\section*{Subsystem embedding in valence-universal Fock-space coupled cluster}

Fock-space coupled cluster describes states of different electron number with one wave operator $\Omega$ and one effective Hamiltonian $H_{\rm eff}$. This page shows that, for the normal-ordered exponential $\Omega=\{e^S\}$, the Bloch equation reduces to connected terms, its valence sectors can be solved one after another from the bottom up, and above the lowest sector the new amplitudes enter linearly apart from the folded term. The last section carries out the procedure for a model of the ladder Au$^+$, Au, Au$^-$.

\subsection*{Premises and conventions}

\textbf{Vacuum.} The one-electron basis is a finite orthonormal set of spin orbitals, and the Hamiltonian $H$ conserves the electron number. One determinant $\Phi$ serves as the vacuum. Its occupied orbitals are called holes and its empty orbitals particles. The quasiparticle creator $b_p^\dagger$ is the electron creator for a particle orbital and the electron annihilator for a hole orbital, so that
\begin{equation}
b_p\Phi=0,\qquad b_pb_q^\dagger+b_q^\dagger b_p=\delta_{pq}.
\end{equation}

\textbf{Sectors.} Some particle and some hole orbitals are declared active, and the rest are inactive. The model space of sector $(m,n)$ is spanned by all determinants made from $\Phi$ by $m$ active particle creators and $n$ active hole creators; the first index counts particles. Its projector is $P^{(m,n)}$, and $Q^{(m,n)}=1-P^{(m,n)}$. We write $(k,l)\le(m,n)$ when $k\le m$ and $l\le n$, and call $(k,l)$ lower than $(m,n)$ when in addition the two differ.

\textbf{Strings.} A string is a product of quasiparticle creators followed by quasiparticle annihilators. Once an order of the orbitals is fixed, every operator has a unique expansion in strings. Braces denote the normal product: multiply the strings, move all creators to the left with the sign of the permutation, and drop the anticommutators. A string that conserves the electron number has an even number of factors, so such strings commute inside braces.

A string without inactive annihilators is a valence string. Its rank is $(k,l)$ if it has $k$ active particle annihilators and $l$ active hole annihilators, and $A^{(k,l)}$ denotes the part of an operator $A$ made of valence strings of that rank. A valence string of rank $(k,l)$ is closed if its creators are $k$ active particles and $l$ active holes, and open otherwise. A constant counts as closed, with rank $(0,0)$. Acting on the model space of its own rank, a closed string gives a vector inside that space and an open string gives a vector orthogonal to it.

\textbf{Ansatz.} The cluster operator $S$ is a combination of open, number-conserving valence strings, whose coefficients are the amplitudes. The effective Hamiltonian is a combination of closed strings. Thus
\begin{equation}\label{eq:ansatz}
S=\sum_{k,l}S^{(k,l)},\qquad
\Omega=\{e^S\}=\sum_{j\ge0}\frac{\{S^j\}}{j!},\qquad
H_{\rm eff}=\sum_{k,l}H_{\rm eff}^{(k,l)}.
\end{equation}
The series terminates, because $S$ has no constant term and a normal product with a repeated creator or annihilator vanishes. The part $T=S^{(0,0)}$ consists of creators alone.

\textbf{Valence universality.} Let $\mathcal D$ be a set of sectors that contains, with each member, all lower sectors. We require that the same $\Omega$ and $H_{\rm eff}$ satisfy the Bloch equation
\begin{equation}\label{eq:bloch}
(H\Omega-\Omega H_{\rm eff})\,P^{(m,n)}=0\qquad\text{for every }(m,n)\in\mathcal D,
\end{equation}
and we assume that a solution of the form \eqref{eq:ansatz} exists.

\subsection*{Step 1. From projected equations to operator equations}

A string with an inactive annihilator destroys every model determinant, since none contains an inactive quasiparticle. A valence string destroys a model determinant if it has more particle annihilators or more hole annihilators than the determinant has quasiparticles of that kind. For any operator $A$, therefore,
\begin{equation}\label{eq:act}
A\,P^{(m,n)}=\sum_{(k,l)\le(m,n)}A^{(k,l)}P^{(m,n)}.
\end{equation}
From this follows the equivalence
\begin{equation}\label{eq:lemma}
A\,P^{(m,n)}=0\ \text{ on all of }\mathcal D
\quad\Longleftrightarrow\quad
A^{(m,n)}=0\ \text{ on all of }\mathcal D.
\end{equation}
The direction from right to left is read off \eqref{eq:act}. For the converse, use induction on $m+n$. If all lower components of $A$ vanish, \eqref{eq:act} leaves $A^{(m,n)}P^{(m,n)}=0$. Apply this to one model determinant. The product of annihilators that matches its quasiparticles turns it into $\pm\Phi$, and every other product of that rank gives zero. What remains is a combination of distinct creator products acting on $\Phi$. These vectors are linearly independent, so their coefficients vanish. Each annihilator product of rank $(m,n)$ matches one model determinant, and hence $A^{(m,n)}=0$. The induction starts at $(0,0)$, which has no lower sector, and it needs the premise that $\mathcal D$ contains all lower sectors.

\subsection*{Step 2. Factoring out the exponential}

Wick's theorem states that the ordinary product of two normal-ordered operators equals their normal product plus all terms with contractions between them. A nonzero contraction joins an annihilator of the left operator to a creator of the right one. In $H\{S^j\}$ all factors $S$ stand inside one normal product, so amplitudes cannot contract among themselves. Each factor is either contracted directly with $H$ or not contracted at all.

Let $(H\{S^r\})_c$ be the sum of the terms in which each of $r$ factors $S$ has at least one contraction with $H$; for $r=0$ it is $H$ itself. This is the meaning of the word connected on this page. There are $\binom jr$ ways to choose the $r$ contracted factors out of $j$. All choices give the same result, because the factors commute inside braces. Using $\binom jr/j!=1/[r!\,(j-r)!]$ and summing over $r$ and $j-r$ independently, we find
\begin{equation}\label{eq:left}
H\Omega=\sum_{j}\sum_{r=0}^{j}\frac{\{(H\{S^r\})_c\,S^{j-r}\}}{r!\,(j-r)!}
=\{(H\Omega)_c\,e^S\},\qquad
(H\Omega)_c=\sum_r\frac{(H\{S^r\})_c}{r!}.
\end{equation}
The same counting applies when $H_{\rm eff}$ stands on the right:
\begin{equation}\label{eq:right}
\Omega H_{\rm eff}=\{(\Omega H_{\rm eff})_c\,e^S\},\qquad
(\Omega H_{\rm eff})_c=\sum_r\frac{(\{S^r\}H_{\rm eff})_c}{r!}.
\end{equation}
Here each contraction joins an annihilator of $S$ to a creator of $H_{\rm eff}$. The terms with $r\ge1$ make up the folded term, $F=(\Omega H_{\rm eff})_c-H_{\rm eff}$. Since $T$ has no annihilators, it does not occur as a factor in $F$. Subtracting \eqref{eq:right} from \eqref{eq:left} gives
\begin{equation}\label{eq:factor}
H\Omega-\Omega H_{\rm eff}=\{R\,e^S\},\qquad
R=(H\Omega)_c-(\Omega H_{\rm eff})_c .
\end{equation}

\subsection*{Step 3. The connected Bloch equation}

The normal product is associative, and it is commutative for the operators in use here. The exponentials therefore obey $\{e^Se^{-S}\}=1$, and \eqref{eq:factor} can be inverted:
\begin{equation}\label{eq:invert}
R=\{(H\Omega-\Omega H_{\rm eff})\,e^{-S}\}.
\end{equation}
A normal product removes no annihilator. Ranks add in it, and an inactive annihilator in one factor stays in the product. For any number-conserving $A$ and $A'$,
\begin{equation}\label{eq:add}
\{AA'\}^{(m,n)}=\sum_{(k,l)\le(m,n)}\{A^{(k,l)}A'^{\,(m-k,\,n-l)}\}.
\end{equation}
By \eqref{eq:lemma}, the Bloch equation says that the components of $H\Omega-\Omega H_{\rm eff}$ vanish on $\mathcal D$. Equations \eqref{eq:invert} and \eqref{eq:add} then make the components of $R$ vanish on $\mathcal D$. Conversely, if those of $R$ vanish, \eqref{eq:factor} and \eqref{eq:add} restore the Bloch equation. Thus \eqref{eq:bloch} is equivalent to $R^{(m,n)}=0$ on $\mathcal D$. Applying \eqref{eq:lemma} once more and inserting $1=Q+P$, we obtain for every sector in $\mathcal D$
\begin{align}
Q^{(m,n)}\left[(H\Omega)_c-(\Omega H_{\rm eff})_c\right]P^{(m,n)}&=0,\label{eq:Q}\\
P^{(m,n)}\left[(H\Omega)_c-(\Omega H_{\rm eff})_c\right]P^{(m,n)}&=0.\label{eq:P}
\end{align}
Once the lower sectors are satisfied, \eqref{eq:Q} sets the open strings of $R^{(m,n)}$ to zero and supplies one equation per amplitude of $S^{(m,n)}$. Likewise \eqref{eq:P} sets the closed strings to zero and supplies one equation per coefficient of $H_{\rm eff}^{(m,n)}$.

\subsection*{Step 4. Subsystem embedding}

Consider a term of $R^{(m,n)}$ whose cluster factors have ranks $(k_i,l_i)$, with $i=1,\dots,r$.

If the term comes from $(H\Omega)_c$, the contractions consume annihilators of $H$ and creators of $S$. Every annihilator of every cluster factor survives. With $(k_0,l_0)$ counting the uncontracted annihilators of $H$,
\begin{equation}
m=k_0+\sum_{i=1}^r k_i,\qquad n=l_0+\sum_{i=1}^r l_i .
\end{equation}

If the term comes from $(\Omega H_{\rm eff})_c$, let its factor of $H_{\rm eff}$ have rank $(k,l)$, and let there be $\mu$ particle contractions and $\nu$ hole contractions. Each contraction removes one annihilator from a cluster factor, so
\begin{equation}
m=k+\sum_{i=1}^r k_i-\mu,\qquad n=l+\sum_{i=1}^r l_i-\nu .
\end{equation}
A closed string of rank $(k,l)$ offers $k$ particle creators and $l$ hole creators, so $\mu\le k$ and $\nu\le l$. The cluster factors offer $\sum k_i$ and $\sum l_i$ annihilators, so $\mu\le\sum k_i$ and $\nu\le\sum l_i$. The second pair of inequalities gives $(k,l)\le(m,n)$. The first pair gives the bound that also holds for $(H\Omega)_c$:
\begin{equation}\label{eq:bound}
\sum_{i=1}^r k_i\le m,\qquad \sum_{i=1}^r l_i\le n .
\end{equation}

All ranks are non-negative, so \emph{the equations of sector $(m,n)$ contain $S^{(k,l)}$ and $H_{\rm eff}^{(k,l)}$ only for $k\le m$ and $l\le n$}. This is the subsystem embedding condition. You can solve $(0,0)$ first, then $(1,0)$ and $(0,1)$ independently of each other, then $(2,0)$, $(1,1)$ and $(0,2)$, and so on. Enlarging $\mathcal D$ adds equations and leaves those already solved unchanged. If a sector has several solutions, the one you choose becomes part of the input for the sectors above it.

\subsection*{Step 5. How a sector enters its own equation}

Let $(m,n)\ne(0,0)$, and suppose that one cluster factor in a term of $R^{(m,n)}$ is $S^{(m,n)}$. This factor uses up both bounds in \eqref{eq:bound}. Every other cluster factor must have rank $(0,0)$ and is therefore $T$. In particular, no term contains $S^{(m,n)}$ twice, and the equation of the sector has the structure
\begin{equation}\label{eq:linear}
C^{(m,n)}+\mathcal L\big[S^{(m,n)}\big]-H_{\rm eff}^{(m,n)}-F^{(m,n)}=0 .
\end{equation}
The source $C^{(m,n)}$ is built from $H$ and lower amplitudes. The map $\mathcal L$ is linear, and its coefficients depend on $H$ and $T$.

The folded term also contains $S^{(m,n)}$ at most once as an explicit factor. However, the case $\mu=k=m$, $\nu=l=n$ contracts that factor with $H_{\rm eff}^{(m,n)}$, which itself depends on $S^{(m,n)}$ through \eqref{eq:P}. The separate term $H_{\rm eff}^{(m,n)}$ in \eqref{eq:linear} is closed and drops out of \eqref{eq:Q}. Hence \emph{above the vacuum sector, $S^{(m,n)}$ enters its amplitude equation linearly apart from the folded term}.

The vacuum sector is excluded because \eqref{eq:bound} sets no limit on the number of factors $T$. Steps 4 and 5 concern individual terms of $R$. Their conclusions therefore persist if you keep a subset of the amplitudes and impose the matching subset of the open-string equations.

\subsection*{Step 6. Matrix form and energies}

We now keep all amplitudes. The creators in $T$ already stand on the left, so $\Omega=e^T\{e^{S-T}\}$. Define $\bar H=e^{-T}He^T$ and write $E_0$ for the constant $H_{\rm eff}^{(0,0)}$. Multiplying \eqref{eq:bloch} in the vacuum sector by $e^{-T}$ gives the single-reference coupled-cluster equations
\begin{equation}\label{eq:vac}
Q^{(0,0)}\bar H\Phi=0,\qquad E_0=\langle\Phi|\bar H|\Phi\rangle .
\end{equation}

For a higher sector, drop the labels on $P$ and $Q$ and define
\begin{equation}
X=S^{(m,n)}P=QXP,\qquad h=PH_{\rm eff}P,\qquad W=\{e^{S_<}\},
\end{equation}
where $S_<$ is the sum of the lower cluster operators other than $T$. A normal product of $S^{(m,n)}$ with a further factor of nonzero rank destroys $P$, so $\Omega P=e^T(W+X)P$. Closed strings preserve the sector, so $H_{\rm eff}P=h$. When the lower equations hold, \eqref{eq:act} and \eqref{eq:add} reduce $\{Re^S\}P$ to $e^TR^{(m,n)}P$. Equation \eqref{eq:factor} then becomes
\begin{equation}
R^{(m,n)}P=\bar H(W+X)P-(W+X)\,h .
\end{equation}
Assume that $PWP$ is invertible on the model space. The $P$ and $Q$ projections give
\begin{align}
h&=(PWP)^{-1}\left(P\bar HWP+P\bar HQ\,X\right),\label{eq:h}\\
0&=Q\bar HWP+Q\bar HQ\,X-(QWP+X)\,h.\label{eq:X}
\end{align}
After $h$ is eliminated, the one nonlinear term is $-X(PWP)^{-1}P\bar HQ\,X$, so the amplitude equation is at most quadratic.

In the sectors $(m,0)$ the invertibility can be proved. A number-conserving string of rank $(k,0)$ that creates neither a hole nor an inactive particle creates $k$ active particles and is closed. Every open string in $S_<$ therefore creates a hole or an inactive particle, and $W$ has no annihilator for either. It follows that $PWP=P$. Exchanging particles and holes gives the same result for $(0,n)$.

If $h\psi=E\psi$ for a nonzero model vector $\psi$, then \eqref{eq:bloch} gives $H\Omega\psi=E\,\Omega\psi$. The vector $\Omega\psi$ is nonzero because $Pe^{-T}\Omega\psi=PWP\psi$. The eigenvalues of $h$ are thus eigenvalues of $H$ in the chosen orbital basis.

\subsection*{Illustration: a model of Au$^+$, Au and Au$^-$}

The model has three spatial orbitals, each with two spin states: an inactive hole orbital $d$, an active particle orbital $s$ and an inactive particle orbital $v$. The same letters denote their electron annihilators, and $\hat n$ denotes an occupation number. The vacuum $\Phi=d_\uparrow^\dagger d_\downarrow^\dagger|0\rangle$ represents Au$^+$, and the sectors $(1,0)$ and $(2,0)$ represent Au and Au$^-$. With $M=\sum_\sigma v_\sigma^\dagger s_\sigma$ and $B^\dagger=s_\uparrow^\dagger s_\downarrow^\dagger d_\downarrow d_\uparrow$, take
\begin{equation}
\begin{split}
H={}&\epsilon_d(\hat n_d-2)+\epsilon_s\hat n_s+\epsilon_v\hat n_v+U\hat n_{s\uparrow}\hat n_{s\downarrow}\\
&+\tfrac12\kappa\,\hat n_d\,(M+M^\dagger)+g\,(B+B^\dagger).
\end{split}
\end{equation}
The assumed parameters are $\epsilon_d=-15$ eV, $\epsilon_s=-9$ eV, $\epsilon_v=4$ eV, $U=7$ eV, $\kappa=1$ eV and $g=2$ eV. All numbers below belong to this model and are not properties of the gold atom. The diagonal energy of the pair excitation $B^\dagger\Phi$ is $\Delta=2\epsilon_s+U-2\epsilon_d=19$ eV.

Write $\Phi_2=s_\uparrow^\dagger s_\downarrow^\dagger\Phi$. The Hamiltonian leaves invariant the span of each of the orthonormal sets
\begin{equation}
\begin{gathered}
(\Phi,\ B^\dagger\Phi),\qquad
(s_\uparrow^\dagger\Phi,\ v_\uparrow^\dagger\Phi,\ B^\dagger v_\uparrow^\dagger\Phi),\\
(\Phi_2,\ M\Phi_2/\sqrt2,\ v_\uparrow^\dagger v_\downarrow^\dagger\Phi,\ B^\dagger v_\uparrow^\dagger v_\downarrow^\dagger\Phi),
\end{gathered}
\end{equation}
and the second set has an equivalent spin-down partner. Amplitudes that lead out of these spans can be set to zero. The first vector of each set is the model determinant, and the matrices of $H$ are
\begin{equation}\label{eq:mats}
\begin{gathered}
H_0=\begin{pmatrix}0&g\\ g&\Delta\end{pmatrix},\qquad
H_1=\begin{pmatrix}\epsilon_s&\kappa&0\\ \kappa&\epsilon_v&g\\ 0&g&\epsilon_v+\Delta\end{pmatrix},\\
H_2=\begin{pmatrix}2\epsilon_s+U&\sqrt2\kappa&0&0\\ \sqrt2\kappa&\epsilon_s+\epsilon_v&\sqrt2\kappa&0\\ 0&\sqrt2\kappa&2\epsilon_v&g\\ 0&0&g&2\epsilon_v+\Delta\end{pmatrix}.
\end{gathered}
\end{equation}
The effective Hamiltonian is $H_{\rm eff}=E_0+\eta_1\hat n_s+\eta_2\hat n_{s\uparrow}\hat n_{s\downarrow}$, so the energies of Au and Au$^-$ are $E_1=E_0+\eta_1$ and $E_2=E_0+2\eta_1+\eta_2$. In each sector we choose the root of lowest energy.

\textbf{Sector $(0,0)$.} With $T=\tau B^\dagger$ we have $e^{\pm T}=1\pm\tau B^\dagger$, and \eqref{eq:vac} reads
\begin{equation}\label{eq:tau}
g+\Delta\tau-g\tau^2=0,\qquad E_0=g\tau .
\end{equation}
The chosen root is $\tau=(\Delta-\sqrt{\Delta^2+4g^2})/(2g)=-0.10412$. In each set, $B^\dagger$ takes the next-to-last vector into the last and destroys the others. To form $\bar H$, add $\tau$ times the last column to the column before it, then subtract $\tau$ times the next-to-last row from the last row. With \eqref{eq:tau} this gives
\begin{equation}
\begin{gathered}
\bar H_1=\begin{pmatrix}\epsilon_s&\kappa&0\\ \kappa&\epsilon_v+E_0&g\\ -\kappa\tau&0&\epsilon_v+\Delta-E_0\end{pmatrix},\\
\bar H_2=\begin{pmatrix}2\epsilon_s+U&\sqrt2\kappa&0&0\\ \sqrt2\kappa&\epsilon_s+\epsilon_v&\sqrt2\kappa&0\\ 0&\sqrt2\kappa&2\epsilon_v+E_0&g\\ 0&-\sqrt2\kappa\tau&0&2\epsilon_v+\Delta-E_0\end{pmatrix}.
\end{gathered}
\end{equation}

\textbf{Sector $(1,0)$.} Here $W=1$ and $S^{(1,0)}=(t+yB^\dagger)M$, so $W+X$ turns the model determinant into the column $(1,t,y)$. Equations \eqref{eq:h} and \eqref{eq:X} become
\begin{equation}\label{eq:one}
\begin{gathered}
E_1=\epsilon_s+\kappa t,\\
\kappa+(\epsilon_v+E_0-E_1)\,t+gy=0,\\
-\kappa\tau+(\epsilon_v+\Delta-E_0-E_1)\,y=0 .
\end{gathered}
\end{equation}
At fixed $E_1$ the last two equations are linear in $t$ and $y$. Solving them and imposing the first gives $t=-0.07721$, $y=-0.00323$ and $\eta_1=-8.8690$ eV.

\textbf{Sector $(2,0)$.} Since $(B^\dagger)^2=0$, the normal-ordered square is $\{(S^{(1,0)})^2\}=(t^2+2tyB^\dagger)M^2$. Also $B^\dagger M\Phi_2=0$, so $W\Phi_2$ is the column
\begin{equation}
w=(1,\ \sqrt2\,t,\ t^2,\ 2ty).
\end{equation}
Let $q$ hold the last three entries of $w$, let $x=(x_1,x_2,x_3)$ hold the corresponding components of $S^{(2,0)}\Phi_2$, and let $K$ be the lower right $3\times3$ block of $\bar H_2$. Inserting $E_2=2E_1-E_0+\eta_2$ into \eqref{eq:h} and \eqref{eq:X} gives
\begin{equation}\label{eq:two}
\eta_2=U+E_0+\sqrt2\,\kappa x_1,\qquad
f+(K-E_0-2\eta_1)\,x=\eta_2\,(q+x),
\end{equation}
where $f$ holds the last three entries of $(\bar H_2-2E_1+E_0)\,w$. The equations \eqref{eq:one} of the lower sector simplify them to
\begin{equation}
\begin{aligned}
f_1&=\sqrt2\,[\kappa+(\epsilon_v+E_0-E_1)t]=-\sqrt2\,gy,\\
f_2&=2t\,[\kappa+(\epsilon_v+E_0-E_1)t+gy]=0,\\
f_3&=2t\,[-\kappa\tau+(2\epsilon_v+\Delta-2E_1)y]=-2y(\kappa+gy).
\end{aligned}
\end{equation}
The entry $f_2$ is an amplitude times a residual of the lower sector, which is a disconnected product of the kind removed in Step 3. The one term of \eqref{eq:two} that is nonlinear in $x$ is the folded product $\eta_2x$. Solving the linear system at fixed $\eta_2$ and imposing the first equation gives $x_1=-0.11827$, $x_2=0.01078$, $x_3=0.00037$ and $\eta_2=6.6245$ eV.

The energies obtained sector by sector agree with the lowest eigenvalues of the matrices \eqref{eq:mats}:

\begin{center}
\begin{tabular}{lccc}
Model species & Sector & From $H_{\rm eff}$ (eV) & By diagonalisation (eV)\\
\hline
Au$^+$ & $(0,0)$ & $-0.20824$ & $-0.20824$\\
Au & $(1,0)$ & $-9.07721$ & $-9.07721$\\
Au$^-$ & $(2,0)$ & $-11.32167$ & $-11.32167$
\end{tabular}
\end{center}

The model's ionisation energy is $E_0-E_1=-\eta_1=8.869$ eV, and its electron affinity is $E_1-E_2=-\eta_1-\eta_2=2.244$ eV. Setting $x=0$ in the first equation of \eqref{eq:two} would give an affinity of 2.077 eV. The amplitudes $S^{(2,0)}$ thus contribute $-\sqrt2\,\kappa x_1=0.167$ eV to the affinity and, because they are absent from \eqref{eq:tau} and \eqref{eq:one}, nothing to the ionisation energy.

How much of the affinity do the amplitudes $S^{(2,0)}$ supply as the coupling changes? The plot shows $E_1-E_2$ against $\kappa$, with the other parameters held at their assumed values, and the sector-by-sector result coincides with diagonalisation over the whole range. The curve for $x=0$ starts from the same value $-\epsilon_s-U=2$ eV at $\kappa=0$ but falls short by $-\sqrt2\,\kappa x_1$, a gap that grows quadratically at weak coupling.

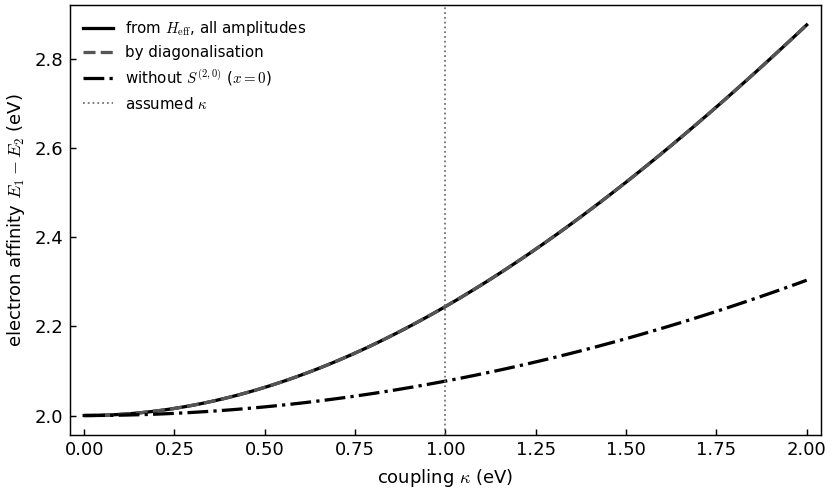

